**Distance decay of triples and the local triples list**

**Statement**

Let i, j, k be localised occupied orbitals and a, b, c virtual orbitals localised near i, j, k respectively. Let W_ijk^abc be the connected numerator of the perturbative triples energy. Under the premises below, for large R:

(a) If i and j are close and k lies at distance R from both, W is of order R⁻³ and the triples energy of order R⁻⁶.

(b) If all three mutual distances are proportional to R, W is of order R⁻⁶ and the triples energy of order R⁻¹².

(c) For three mutually distant orbitals, the ring doubles give a three-body energy of order R⁻⁹ at third order. This is the Axilrod–Teller term.

(d) For a fixed close pair ij in a three-dimensional crystal, the triples energy left out by dropping every k beyond a radius R_c falls as R_c⁻³.

Here "of order R⁻ⁿ" means bounded by a constant times R⁻ⁿ. The anion row treated below reaches the powers in (a), (b) and (c).

**Premises and conventions**

The reference is a closed shell with real, orthonormal orbitals. Integrals are written (pq|rs), with the charge distribution pq of electron 1 and rs of electron 2, and contain the factor K = e²/(4πε₀). Off-diagonal Fock elements between localised orbitals are neglected, and orbital energies do not depend on R. Products of two orbitals on distant centres are set to zero. Single-excitation amplitudes are set to zero, so the triples energy is quadratic in W. The doubles amplitudes are the first-order ones,

t_ij^ab = −(ia|jb)/(ε_a + ε_b − ε_i − ε_j).

Between distant orbitals neither ia nor jb carries net charge, because occupied and virtual orbitals are orthogonal. The leading interaction is dipole–dipole, so t is of order R⁻³.

The numerator is

W_ijk^abc = P { Σ_d (bd|ck) t_ij^ad − Σ_l (lj|ck) t_il^ab },

where P sums over the six simultaneous permutations of the index pairs (ia), (jb), (kc). The sum over d is called the particle term, the sum over l the hole term. In each permutation one pair is the source of a potential (here ck), one is acted on (here jb), and one is the partner (here ia).

For three orbitals on three different centres the triples energy is

E = −8 Σ_abc (W_ijk^abc)²/D, D = ε_a + ε_b + ε_c − ε_i − ε_j − ε_k.

The factor 8 counts the two spins at each of the three centres.

**An attempt that is wrong**

The following argument is wrong, and so is its result.

Let i and j be close and k far away. The distribution ck has no charge but has a dipole. The distribution bb has unit charge. Hence (bb|ck) is a charge–dipole integral of order R⁻². Call its leading value φ. The amplitude t_ij^ab does not depend on R. The two permutations with source ck, one acting on b and one on a, therefore give

W ≈ 2φ t_ij^ab.

The hole terms contain (jj|ck) and (ii|ck), which are also of order R⁻². A difference of terms of order R⁻² falls as R⁻², so the hole terms leave the power unchanged.

Wrong result: W falls as R⁻², the triples energy as R⁻⁴, and the energy beyond a list radius R_c as R_c⁻¹. The same count for three distant orbitals gives R⁻²·R⁻³ = R⁻⁵ for W and R⁻¹⁰ for the energy.

**The symptom**

Replace the potential of ck near the pair by a uniform potential u. Its matrix elements are u δ_bd among virtual orbitals and u δ_lj among occupied ones. A uniform potential adds u times the number of electrons to the Hamiltonian of the pair. Exciting i→a and j→b leaves that number unchanged, so a uniform potential cannot contribute to W. The wrong formula gives 2u t_ij^ab instead of zero.

**The faulty line**

The faulty line is "a difference of terms of order R⁻² falls as R⁻²". The order of each term bounds the difference from above; it does not fix its decay. Here the leading parts of (bb|ck) and (jj|ck) are equal, since bb and jj both carry unit charge, and they enter W with opposite signs.

**Mended derivation**

*Step 1: the potential of a distant excitation.* Let U(r) be the interaction energy of an electron at r with the distribution ck. Expand it about a point O inside the pair, with r measured from O:

U(r) = φ + F·r + …, φ of order R⁻², F of order R⁻³.

Orthonormality gives

(bd|ck) = φ δ_bd + F·⟨b|r|d⟩ + …,
(lj|ck) = φ δ_lj + F·⟨l|r|j⟩ + ….

*Step 2: the cancellation.* The two permutations with source ck contain two particle terms and two hole terms. Their φ parts add up to

φ (1 + 1 − 1 − 1) t_ij^ab = 0.

The remainder is F times matrix elements of r times amplitudes of the pair, which is of order R⁻³.

*Step 3: the other four permutations, with i and j close.* If ia is the source, jb is acted on and kc is the partner, the integrals (bd|ia) and (lj|ia) are independent of R, while the amplitudes connecting the pair to k are of order R⁻³. The product is of order R⁻³. If ia is the source and kc is acted on, the φ parts again cancel between particle and hole. What remains is a field of order R⁻³ times an amplitude of order R⁻³, hence R⁻⁶. Exchanging the roles of ia and jb gives the last two permutations, with the same orders. Altogether W is of order R⁻³. The energy is quadratic in W and D is independent of R, so the energy is of order R⁻⁶. This proves (a).

*Step 4: three distant orbitals.* Now every permutation has a distant source and a distant amplitude. The product of order R⁻²·R⁻³ cancels between particle and hole, as in Step 2. The next product is of order R⁻³·R⁻³ = R⁻⁶. Squaring gives R⁻¹², which proves (b).

*Step 5: the ring doubles.* At third order, a double excitation on ij is carried to ik by the coupling of j and k, and is then removed by the coupling of i and k. The energy contains the product of three dipole–dipole couplings, each of order R⁻³. This gives R⁻⁹ and proves (c).

*Step 6: the list.* Far from the pair, the energy of a triple is a function of direction times R⁻⁶. Replacing the sum over k by an integral with constant density gives a tail proportional to ∫ R²·R⁻⁶ dR from R_c to infinity, which is R_c⁻³/3. This proves (d). The local list can thus be built from close pairs: for each close pair ij, include every k within R_c.

**Anion triples in a model of LiH**

LiH has the rock salt structure (compiled by van Setten, 2007), so its anions form a face-centred cubic lattice. Take three anions on a nearest-neighbour row in the order i, j, k. The distance i–j is d, the distance j–k is R, and the distance i–k is S = R + d.

The model gives each anion one doubly occupied orbital, the ground state of an isotropic harmonic oscillator. Its virtual orbitals have one or two quanta along the row. The level spacing is Δ, and ℓ = ⟨0|z|1⟩ is the transition length, so that ⟨1|z|2⟩ = √2 ℓ. The lithium ions carry no orbitals in the model. The assumed parameters are d = 0.3 nm, ℓ = 0.06 nm and Δ = 10 eV. The energies below belong to this model.

*The two integrals.* Let b and c have one quantum. The interaction of two unit charge clouds with the density of the occupied orbital is K J(R), with J(R) = erf(R/2ℓ)/R. The product of ground and one-quantum orbital is −ℓ times the z-derivative of the ground density ρ, and the squared one-quantum orbital is ρ + ℓ² ∂²ρ/∂z². Hence

(jj|ck) = Kℓ J′(R) → −Kℓ/R²,
(bb|ck) = Kℓ [J′(R) + ℓ² J‴(R)] → −Kℓ/R² − 6Kℓ³/R⁴.

The arrows replace the error function by 1. At R = 3d these expressions give (jj|ck) = −107 meV and (bb|ck) = −110 meV. Their difference is −2.84 meV. Each integral falls as R⁻², and their difference as R⁻⁴. The R⁻³ term is absent here because neither bb nor jj has a dipole about its own centre.

*The correct numerators.* Expand the interactions between anions through third order in the inverse distance. The charge terms cancel as in Step 2. The coupling that remains between displacements x and y along the row is −2Kxy/R³ for anions at distance R. The first-order amplitude with one quantum on i and one on j is

t_ij = Kℓ²/(Δd³),

and correspondingly for the other two pairs. Label W by the quanta on i, j, k. For W(1,2,1), the source i raises j from one quantum to two in the amplitude t_jk, and the source k does the same in t_ij. The two contributions are equal:

W(1,2,1) = −4√2 K²ℓ⁴/(Δd³R³).

In the same way,

W(2,1,1) = −4√2 K²ℓ⁴/(Δd³S³),
W(1,1,2) = −4√2 K²ℓ⁴/(ΔR³S³).

Each of these states has D = 4Δ. The energy is therefore

E = −(64K⁴ℓ⁸/Δ³) [1/(d⁶R⁶) + 1/(d⁶S⁶) + 1/(R⁶S⁶)].

For fixed d and large R this tends to −128K⁴ℓ⁸/(Δ³d⁶R⁶), so the power in (a) is reached. If d and S are proportional to R, the same formula falls as R⁻¹², so the power in (b) is reached too.

*The wrong numerator.* Keeping only the particle charge terms with source k, without the hole terms, gives

W_wrong(1,1,1) = −Kℓ (1/R² + 1/S²) t_ij.

With D = 3Δ its energy is

E_wrong = −(8K⁴ℓ⁶/(3Δ³d⁶)) (1/R² + 1/S²)².

For large R the ratio of the two energies tends to

E_wrong/E → R²/(12ℓ²).

The spacing Δ cancels from the ratio, which grows without bound as R increases.

R, the distance j–k, is varied in the plot of |E| and |E_wrong| from the full row formulas, with d = 0.3 nm, ℓ = 0.06 nm and Δ = 10 eV held fixed. On the logarithmic axes the correct energy falls more steeply, towards R⁻⁶ against R⁻⁴ for the wrong one, so the gap between the curves widens with R.

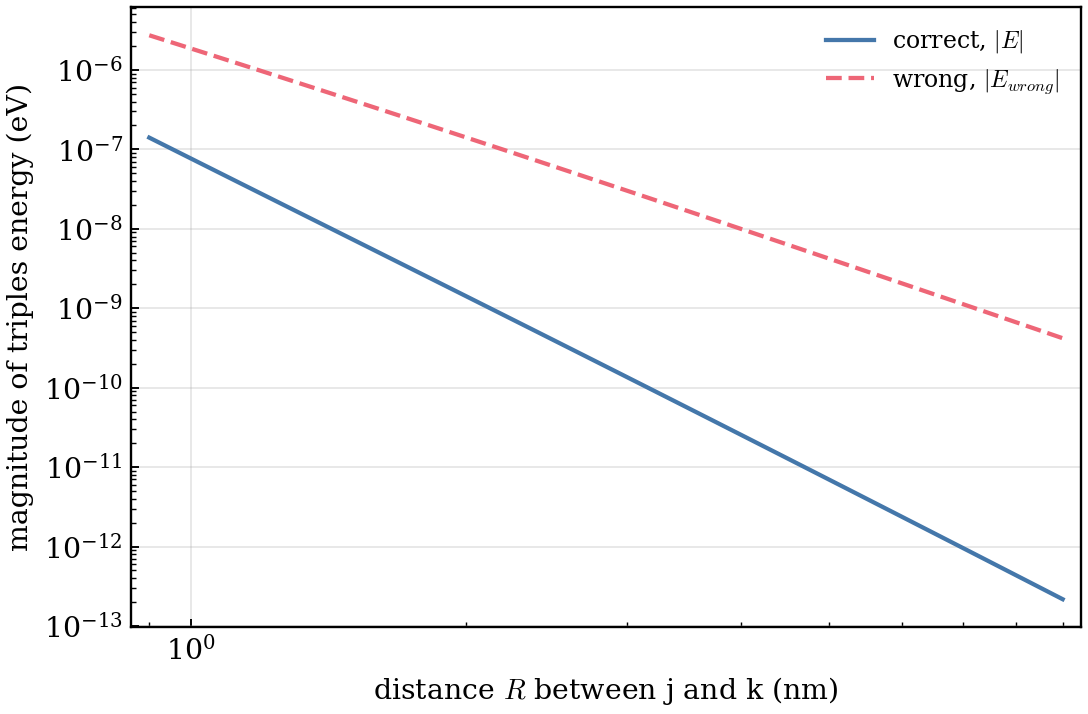

**Size of the error**

The full row formulas, without the large-R limit, give:

R = 3d: E = −1.41 × 10⁻⁷ eV, E_wrong = −2.73 × 10⁻⁶ eV, ratio 19.4.

R = 6d: E = −2.60 × 10⁻⁹ eV, E_wrong = −2.10 × 10⁻⁷ eV, ratio 80.8.

R = 12d: E = −4.71 × 10⁻¹¹ eV, E_wrong = −1.50 × 10⁻⁸ eV, ratio 318.

The slip also changes the length of the triples list. Fix a close pair and require that the energy beyond R_c be a fraction f = 0.1 of the energy beyond R₀ = 3d. With the integral of Step 6, the correct law gives (R₀/R_c)³ = f, and the wrong law gives R₀/R_c = f. A face-centred cubic lattice with nearest-neighbour distance d has √2/d³ sites per volume, so the number of anions k within R_c is about (4π√2/3)(R_c/d)³.

Correct law: R_c = 1.94 nm, with about 1600 anions k per pair.

Wrong law: R_c = 9 nm, with about 1.60 × 10⁵ anions k per pair.

The wrong list is longer by the factor f⁻² = 100.

**The ring doubles in the same row**

Now take three equally spaced anions of the row: the distances i–j and j–k are both R, and the distance i–k is 2R. Write v_ij, v_jk and v_ik for the couplings with one quantum created on each of two anions: v_ij = v_jk = −2Kℓ²/R³ and v_ik = −2Kℓ²/(8R³). Six ordered pairs of distinct double excitations contribute at third order. Each has the denominator (2Δ)², and the spins give the factor 8:

E_ring = 8·6·v_ij v_jk v_ik/(4Δ²) = −12K³ℓ⁶/(Δ²R⁹).

With the i–j distance R in place of d, and S = 2R, the formula for the triples energy gives E = −66K⁴ℓ⁸/(Δ³R¹²). The ratio is

E/E_ring = 11Kℓ²/(2ΔR³).

At a spacing R = 0.900 nm, three times the nearest-neighbour distance, it equals 0.00391. It tends to zero as R⁻³, so at large spacing the three-body energy of this row is carried by the ring doubles rather than by the triples.